\paragraph{The system and the question.}
A point nucleus of mass $M$ and charge $Ze$ binds $N$ electrons of mass $m$. The motion is nonrelativistic, there is no external field, and the interaction is the Coulomb energy $V$ of all pairs of particles. For neutral boron $Z=N=5$, and in this model $^{10}$B and $^{11}$B differ in the single parameter $M$. From their ground-state energies we shall recover two numbers that do not depend on $M$: the energy for a fixed nucleus and the coefficient of mass polarization.

\paragraph{Where the cross term comes from.}
Let $\mathbf x_0$ be the position of the nucleus and $\mathbf x_i$ those of the electrons. With $M_t=M+Nm$, introduce the centre of mass $\mathbf R=(M\mathbf x_0+m\sum_i\mathbf x_i)/M_t$ and the relative positions $\mathbf r_i=\mathbf x_i-\mathbf x_0$, with conjugate momenta $\mathbf P$ and $\mathbf p_i=-i\hbar\nabla_{\mathbf r_i}$. The chain rule gives the laboratory momenta
\begin{equation}
\boldsymbol\pi_i=\mathbf p_i+\frac{m}{M_t}\mathbf P,\qquad
\boldsymbol\pi_0=\frac{M}{M_t}\mathbf P-\sum_i\mathbf p_i .
\end{equation}
In the kinetic energy the terms $\pm\mathbf P\cdot\sum_i\mathbf p_i/M_t$ cancel:
\begin{equation}
\frac{\boldsymbol\pi_0^2}{2M}+\sum_i\frac{\boldsymbol\pi_i^2}{2m}
=\frac{\mathbf P^2}{2M_t}+\sum_i\frac{\mathbf p_i^2}{2m}
+\frac{1}{2M}\Bigl(\sum_i\mathbf p_i\Bigr)^2 .
\end{equation}
Since $V$ does not contain $\mathbf R$, we may set $\mathbf P=0$. The last term is then the recoil energy of the nucleus. Its diagonal part turns $1/m$ into $1/\mu=1/m+1/M$, and each pair $i\ne j$ occurs twice in the square, which removes the factor $1/2$:
\begin{equation}\label{eq:H}
H=\sum_i\frac{\mathbf p_i^2}{2\mu}+V+\frac1M\sum_{i<j}\mathbf p_i\cdot\mathbf p_j,
\qquad \mu=\frac{mM}{m+M}.
\end{equation}
The last term is the mass polarization. The reduced mass is that of one electron and the bare nucleus, whatever the value of $N$.

\paragraph{Why one factor comes out of every term.}
Let $a_0$ and $E_h=\hbar^2/(ma_0^2)$ be the Bohr radius and the hartree, both defined with $m$. Put $\mathbf r_i=(m/\mu)a_0\boldsymbol\rho_i$, so that $\mathbf p_i=(\mu/m)(\hbar/a_0)\mathbf q_i$ with $\mathbf q_i=-i\nabla_{\boldsymbol\rho_i}$. The first term of \eqref{eq:H} acquires the factor $(\mu/m)E_h$. So does $V$, because it is homogeneous of degree $-1$ in the lengths. The cross term acquires $(\mu/m)E_h\,\mu/M$. Hence $H=(\mu/m)E_h\,h(\lambda)$, with
\begin{equation}
h(\lambda)=\sum_i\Bigl(\frac{\mathbf q_i^2}{2}-\frac{Z}{\rho_i}\Bigr)
+\sum_{i<j}\frac1{\rho_{ij}}+\lambda W,\qquad
W=\sum_{i<j}\mathbf q_i\cdot\mathbf q_j ,
\end{equation}
where $\rho_{ij}=|\boldsymbol\rho_i-\boldsymbol\rho_j|$. The two mass ratios are tied together:
\begin{equation}
\lambda=\frac{\mu}{M}=\frac{m}{m+M},\qquad \frac{\mu}{m}=1-\lambda .
\end{equation}
From here on energies are in hartree. If $\varepsilon(\lambda)$ is the lowest eigenvalue of $h(\lambda)$ on antisymmetric states, the ground-state energy is $E=(1-\lambda)\,\varepsilon(\lambda)$.

\paragraph{Why degeneracy does no harm.}
Assume that the lowest level $E_0$ of $h(0)$ is isolated and consists of a single $LS$ term. The operator $W$ commutes with the total orbital angular momentum and the total spin, so by Schur's lemma it is a multiple of the identity within that term. Any normalized member $|0\rangle$ can therefore be used in Rayleigh--Schr\"odinger theory:
\begin{equation}\label{eq:E}
E=\frac{\mu}{m}\Bigl[E_0+\frac{\mu}{M}K+O\bigl((\mu/M)^2\bigr)\Bigr],
\qquad K=\langle0|W|0\rangle .
\end{equation}
The coefficient of $\lambda^2$ in the bracket is
\begin{equation}
K_2=-\sum_n\frac{|\langle n|W|0\rangle|^2}{\eta_n-E_0}\le0 ,
\end{equation}
where $n$ runs over the states of $h(0)$ with energies $\eta_n>E_0$, continuum included.

\paragraph{The data.}
The following values are made for this exercise and stand for the output of a calculation with the Hamiltonian \eqref{eq:H}. They are the energy of $^{11}$B and the isotope difference $\Delta=E_{10}-E_{11}$:
\begin{equation}
E_{11}=-24.65262\pm0.00001,\qquad \Delta=0.00012364\pm0.00000002.
\end{equation}
The errors are independent standard deviations, called $\sigma_E$ and $\sigma_\Delta$. The nuclear masses are given as $M_{10}=10.010194$~amu and $M_{11}=11.006562$~amu and are taken to be free of error. With $\delta=\lambda_{10}-\lambda_{11}$,
\begin{equation}
\lambda_{10}=0.0000547991,\quad
\lambda_{11}=0.0000498387,\quad
\delta=0.0000049604.
\end{equation}
The unknowns are $E_0$ and $K$.

\paragraph{The inversion is a straight line through two points.}
Write $u_A=1-\lambda_A$ for $A=10,11$. Dividing out the reduced-mass factor gives $\varepsilon_A=E_A/u_A$. When the bracket of \eqref{eq:E} is cut after its linear term, the two points $(\lambda_A,\varepsilon_A)$ lie on a line of slope $K$ and intercept $E_0$. The estimates, marked by hats, are
\begin{equation}\label{eq:chord}
\hat K=\frac{\varepsilon_{10}-\varepsilon_{11}}{\delta},\qquad
\hat E_0=\varepsilon_{11}-\lambda_{11}\hat K .
\end{equation}
Inserting $E_{10}=E_{11}+\Delta$ and $1/u_{10}-1/u_{11}=\delta/(u_{10}u_{11})$ expresses them through the data:
\begin{equation}\label{eq:inv}
\hat K=\frac{E_{11}}{u_{10}u_{11}}+\frac{\Delta}{u_{10}\delta},\qquad
\hat E_0=\frac{(1-\lambda_{10}-\lambda_{11})E_{11}}{u_{10}u_{11}}
-\frac{\lambda_{11}\Delta}{u_{10}\delta}.
\end{equation}
The result is $\hat E_0=-24.65386$ and $\hat K=0.271$. The same linear model splits the isotope difference into two parts,
\begin{equation}
\Delta=-\delta\,\hat E_0+\delta\,(1-\lambda_{10}-\lambda_{11})\,\hat K .
\end{equation}
The first, the normal mass shift, comes from the scaling and supplies 98.9\,\% of $\Delta$. The second, the specific mass shift, comes from mass polarization and supplies 1.1\,\%. Both raise the lighter isotope above the heavier one.

\paragraph{How the errors carry through.}
Equations \eqref{eq:inv} are linear in the two independent data, so the variances add with the squared coefficients:
\begin{equation}
\sigma_K^2=\Bigl(\frac{\sigma_E}{u_{10}u_{11}}\Bigr)^2
+\Bigl(\frac{\sigma_\Delta}{u_{10}\delta}\Bigr)^2 ,
\end{equation}
\begin{equation}
\sigma_0^2=\Bigl(\frac{(1-\lambda_{10}-\lambda_{11})\sigma_E}{u_{10}u_{11}}\Bigr)^2
+\Bigl(\frac{\lambda_{11}\sigma_\Delta}{u_{10}\delta}\Bigr)^2 .
\end{equation}
For the exercise data,
\begin{equation}
\hat E_0=-24.65386\pm0.00001,\qquad \hat K=0.271\pm0.004.
\end{equation}
The error $\sigma_0$ of the intercept is dominated by $\sigma_E$, and the error $\sigma_K$ of the slope by $\sigma_\Delta$. The two terms of $\hat K$ in \eqref{eq:inv} are $-24.655$ and $24.927$. Because they nearly cancel, a relative error in $\Delta$ reaches $\hat K$ multiplied by $\Delta/(u_{10}\delta\hat K)=92$.

\paragraph{Why the difference is a datum of its own.}
Suppose instead that $E_{10}$ and $E_{11}$ were supplied with independent errors $\sigma_E$. Equation \eqref{eq:chord} would give
\begin{equation}
\sigma_K'=\frac{\sigma_E}{\delta}\sqrt{u_{10}^{-2}+u_{11}^{-2}}=2.9,
\end{equation}
which exceeds $\hat K$ and leaves its sign undetermined. An error common to both energies enters $\hat K$ with the coefficient $1/(u_{10}u_{11})$, whereas an error in one of them is divided by $\delta$.

How well can two such close points fix a slope? The plot shows $\varepsilon-\varepsilon_{11}$ against $\lambda$ for the line through the two isotopes, extended to the fixed nucleus at $\lambda=0$ over 10 times their spacing, and for two lines through the $^{11}$B point with slopes $\hat K\pm\sigma_K'$. With independent errors in the two energies the line could rise or fall, whereas the separately supplied $\Delta$ narrows this fan by a factor of 710 and leaves only positive slopes near $\hat K=0.271$.

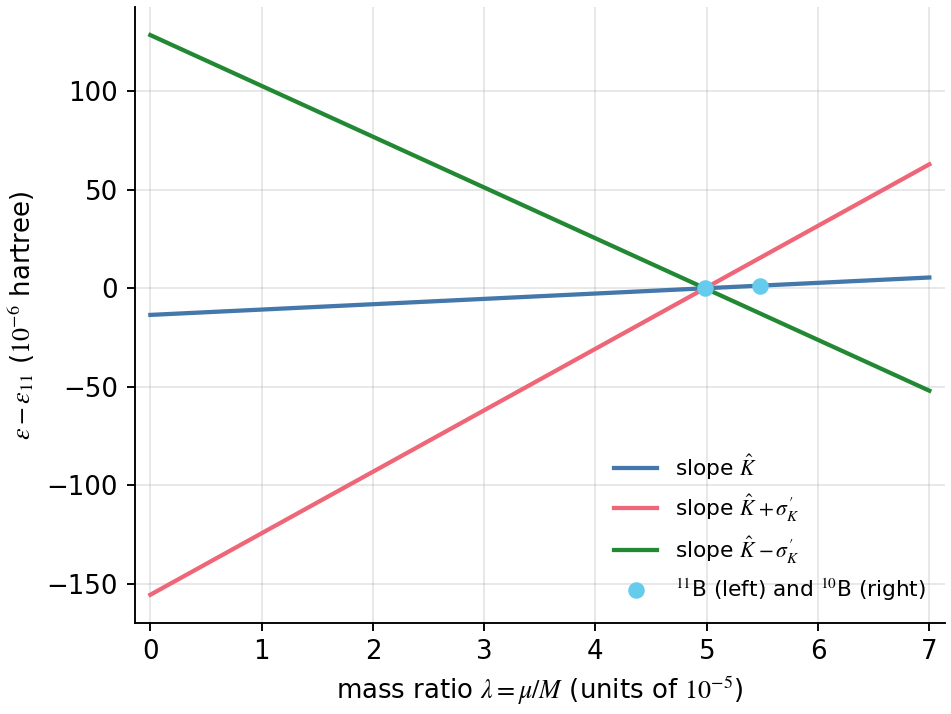

\paragraph{Which masses to insert.}
At fixed data, $\partial\varepsilon_A/\partial\lambda_A=\varepsilon_A/u_A$, and $d\lambda_A/dM_A=-\lambda_Au_A/M_A$. Differentiating \eqref{eq:chord} gives
\begin{equation}
\frac{\partial\hat K}{\partial M_A}
=\mp\frac{\lambda_A(\varepsilon_A-u_A\hat K)}{M_A\,\delta},
\end{equation}
with the upper sign for $A=10$ and the lower for $A=11$. The values are $27.5$ and $-22.8$ per amu. Counting the five electrons into each mass, as an atomic mass does, adds $5m$ to both $M_A$. This shifts $\hat K$ by $0.013$, or 3.2 times $\sigma_K$, so the distinction between nuclear and atomic masses matters at the precision of these data.

\paragraph{What the dropped terms do.}
If $\varepsilon=E_0+\lambda K+\lambda^2K_2$ is inserted in \eqref{eq:chord}, the estimates become
\begin{equation}
\hat K=K+(\lambda_{10}+\lambda_{11})K_2,\qquad
\hat E_0=E_0-\lambda_{10}\lambda_{11}K_2 .
\end{equation}
Two data cannot fix a third parameter. For an assumed model value $K_2=-10$, the biases are $-0.0010$ in $\hat K$ and $0.000000027$ in $\hat E_0$, each smaller than the corresponding standard deviation.

The direction of the bias follows without any expansion. By the variational principle, $\varepsilon(\lambda)$ is the minimum over normalized states of $\langle h(0)\rangle+\lambda\langle W\rangle$. A minimum of linear functions is concave. A chord between two positive values of $\lambda$ therefore has a slope no greater than the tangent at $\lambda=0$, and its extension to $\lambda=0$ does not pass below the curve. For error-free data,
\begin{equation}\label{eq:bound}
K\ge\hat K,\qquad E_0\le\hat E_0 .
\end{equation}

\paragraph{What the sign of $K$ reveals.}
For a Slater determinant of orthonormal spin orbitals $k,l$, the Slater--Condon rules give
\begin{equation}
\langle W\rangle=\sum_{k<l}\Bigl[\langle k|\mathbf q|k\rangle\cdot\langle l|\mathbf q|l\rangle
-|\langle k|\mathbf q|l\rangle|^2\Bigr].
\end{equation}
If each orbital has definite parity, the direct terms vanish because $\mathbf q$ is odd, and $\langle W\rangle\le0$. In a determinant of the configuration $1s^22s^22p$, the remaining exchange terms couple the $2p$ electron to the $1s$ and $2s$ electrons of the same spin. The inferred $\hat K$ is positive by 67 standard deviations, and by \eqref{eq:bound} the higher orders in $\lambda$ cannot place $K$ below it. The fixed-nucleus ground state behind these data is therefore not a single determinant of orbitals with definite parity.